# Reading mask opening and pole radius from two-beam contrast

Two diffraction orders that cross the pupil at equal distances from its centre acquire the same defocus phase. The contrast at best focus then depends on the mask, and the loss of contrast with defocus depends on the size of the source. This page uses both facts to infer two unknowns: the opening fraction $D$ of a line grating and the radius $\sigma_r$ of the source poles.

## Set-up and data

All lengths and angles refer to the image side.

| Quantity | Value |
|---|---|
| Wavelength $\lambda$ (i-line) | 365 nm |
| Numerical aperture NA | 0.6 |
| Grating pitch $p$ | 600 nm |
| Index of the image medium $n$ (assumed) | 1 |

The model has these premises:

- The imaging is scalar and free of aberrations other than defocus $z$.
- The mask is thin and binary. Its openings have width $Dp$, with $0<D<1$, and its order amplitudes do not depend on the angle of illumination.
- The source consists of two uniform, mutually incoherent disc poles of radius $\sigma_r$. They sit where an annular ring of centre radius $\sigma_c$ crosses the $x$ axis, which is the axis of periodicity. Source coordinates are in units of NA.
- Orders 0 and $-1$ pass the pupil in full for the pole at $+\sigma_c$, orders 0 and $+1$ for the pole at $-\sigma_c$, and all others are blocked.

The following readings of $C=(I_{max}-I_{min})/(I_{max}+I_{min})$ were made up for this exercise and rounded as data are.

| Defocus $z$ (nm) | Contrast $C$ |
|---|---|
| 0 | 0.94 |
| 1000 | 0.75 |
| 1500 | 0.55 |

Each contrast has an independent standard error $s_C=$ 0.01. The zero of the focus scale has an independent standard error $s_z=$ 50 nm. We infer the unknowns from the first and last readings and keep the middle one as a check.

## Forward model

**Ring centre.** The orders are separated by $\lambda/p$ in direction sine. They lie symmetrically at $\pm q$, with $q=\lambda/(2p)$, if

$$\sigma_c=\frac{\lambda}{2p\,\mathrm{NA}},$$

which is 0.507 here.

**Mask.** With $x=0$ at the centre of an opening, the order amplitudes are

$$a_0=D,\qquad a_{\pm1}=a_1=\frac{\sin\pi D}{\pi}.$$

A source point at $\sigma_c$ gives, at every $z$,

$$I=a_0^2+a_1^2+2a_0a_1\cos\frac{2\pi x}{p}.$$

With $r=a_1/a_0=\sin(\pi D)/(\pi D)$, the contrast is

$$C_0=\frac{2r}{1+r^2}.$$

For equal lines and spaces this is $4\pi/(\pi^2+4)=$ 0.906.

**Pole.** Let a source point be displaced from the pole centre by $(\delta_x,\delta_y)$ in direction sine. The two orders then differ in defocus phase by

$$\psi=\frac{2\pi z}{\lambda}\left[\sqrt{n^2-(q+\delta_x)^2-\delta_y^2}-\sqrt{n^2-(q-\delta_x)^2-\delta_y^2}\right].$$

To first order in the displacement, and with $2q=\lambda/p$,

$$\psi=-\frac{2\pi z\,\delta_x}{p\,c},\qquad c=\sqrt{n^2-q^2}.$$

This phase shifts the fringe sideways. Averaging over the disc $\delta_x^2+\delta_y^2\le(\sigma_r\mathrm{NA})^2$ cancels the part odd in $\delta_x$ and leaves

$$C(z)=C_0\,|g(u)|,\qquad g(u)=\frac{2J_1(u)}{u},\qquad u=\frac{2\pi\sigma_r\mathrm{NA}\,z}{p\,c}.$$

The mirrored pole gives the same factor, because $g$ is even. For $q\ll n$ one may put $c\to n$, which gives the paraxial form of $u$. Here $c=$ 0.953, and we keep it.

## Inversion

**Step 1: opening fraction.** Since $\sin y<y$ for $y>0$, the ratio $r$ lies between 0 and 1. The matching root of the contrast equation is

$$r=\frac{1-\sqrt{1-C_0^2}}{C_0},$$

which gives $r=$ 0.701. Solving $\sin(\pi D)/(\pi D)=r$ gives $D=$ 0.448, an opening of 269 nm. The solution is unique because

$$\frac{dr}{dD}=\frac{\cos\pi D-r}{D}<0.$$

The sign follows from $\sin y-y\cos y>0$ on $0<y<\pi$: this function starts at zero and has the positive derivative $y\sin y$.

**Step 2: pole radius.** The ratio of the last reading to the first is $G=C(z_2)/C_0=$ 0.585, where $z_2$ is the largest defocus. We solve $|g(u)|=G$.

To see that there is one solution, note that the pole must fit in the pupil, so $\sigma_r\le1-\sigma_c$ and $u\le$ 4.88. This lies below the first positive zero of $J_2$, at 5.14. Since $g'(u)=-2J_2(u)/u$, the factor $g$ falls throughout the allowed range. At the end of that range it is −0.128, smaller in magnitude than $G$, so the negative branch cannot match the data.

The solution is $u=$ 1.98, and

$$\sigma_r=\frac{u\,p\,c}{2\pi\,\mathrm{NA}\,z_2}$$

gives $\sigma_r=$ 0.200.

**Step 3: checks.**

- The pole fits in the pupil. The nearest unwanted orders are centred at $\pm3\sigma_c$ and stay outside, since $3\sigma_c-\sigma_r>1$.
- The inferred values predict a contrast of 0.750 at $z=$ 1000 nm. This agrees with the unused reading to within $s_C$.
- Averaging with the full square roots in $\psi$, at the inferred $\sigma_r$ and $z_2$, changes $g$ by less than 1 %.

The contrast $C$ is plotted against defocus $z$ for the inferred pole radius $\sigma_r=$ 0.200 and for radii a quarter smaller and a quarter larger, with $C_0=$ 0.94, $\lambda=$ 365 nm, $p=$ 600 nm, NA $=$ 0.6 and $n=$ 1 held fixed. All three curves start at the same contrast, and a larger pole loses it faster. The curve for the inferred radius also meets the check reading, which the other two miss.

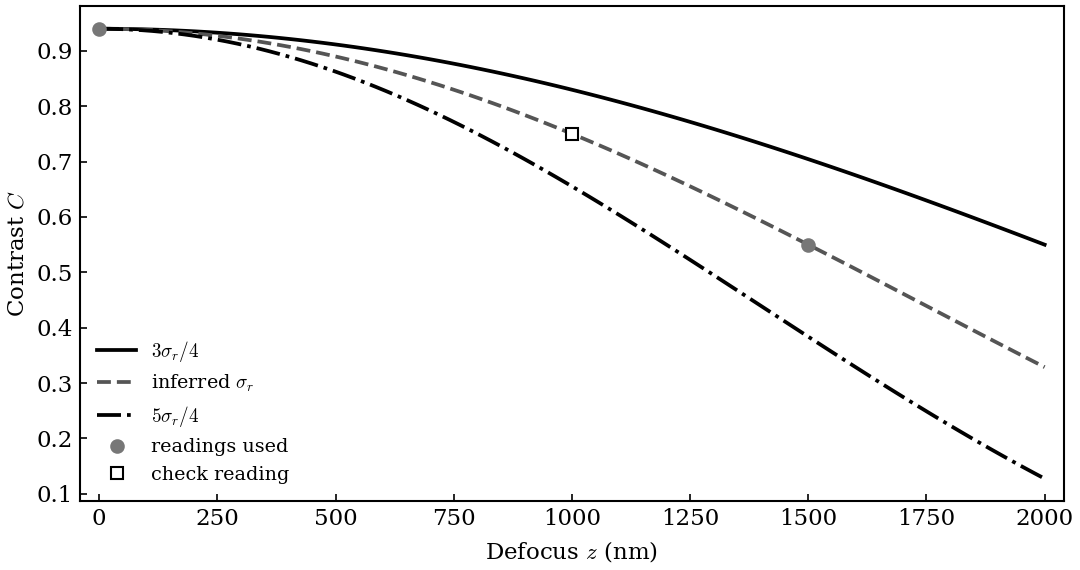

## How errors carry through

For small errors we differentiate the inversion. The opening fraction obeys

$$\delta D=\frac{\delta C_0}{S},\qquad S=\frac{dC_0}{dD}=\frac{2(1-r^2)}{(1+r^2)^2}\,\frac{\cos\pi D-r}{D}.$$

Here $S=$ −0.550, so the standard error of $D$ is $s_C/|S|=$ 0.018.

For the pole radius, $\delta G=g'(u)\,\delta u$ gives $\delta u/u=-\delta G/[2J_2(u)]$. With $G=C(z_2)/C_0$ and $\sigma_r\propto u/z_2$,

$$\frac{\delta\sigma_r}{\sigma_r}=K\left[\frac{\delta C_0}{C_0}-\frac{\delta C(z_2)}{C(z_2)}\right]-\frac{\delta z}{z_2},\qquad K=\frac{G}{2J_2(u)}.$$

The focus error enters through $z_2$ alone at this order: because $g'(0)=0$, the reading at best focus has no first-order dependence on $z$.

With $K=$ 0.842, the relative errors of $\sigma_r$ are:

| Source of error | Contribution (%) |
|---|---|
| Two contrast readings | 1.8 |
| Focus zero | 3.3 |
| Both, added in quadrature | 3.8 |

The focus zero contributes more than the contrast readings.

The two results share the reading $C_0$, so their errors are correlated:

$$\mathrm{cov}(D,\sigma_r)=\frac{K\sigma_r s_C^2}{C_0S}.$$

The correlation coefficient is −0.24. It is negative because a reading of $C_0$ that is too high lowers $D$ and raises $\sigma_r$.

A uniform background behaves differently. The mean intensity does not depend on $z$, so a background equal to a fraction $b$ of it divides every contrast by $1+b$. The ratio $G$, and with it $\sigma_r$, is unchanged, but the inferred $D$ comes out too large.

## Result

| Parameter | Inferred value | Standard error |
|---|---|---|
| Opening fraction $D$ | 0.448 | 0.018 |
| Pole radius $\sigma_r$ | 0.200 | 0.008 |

Equal lines and spaces, $D=1/2$, lie more than two standard errors from the inferred opening fraction.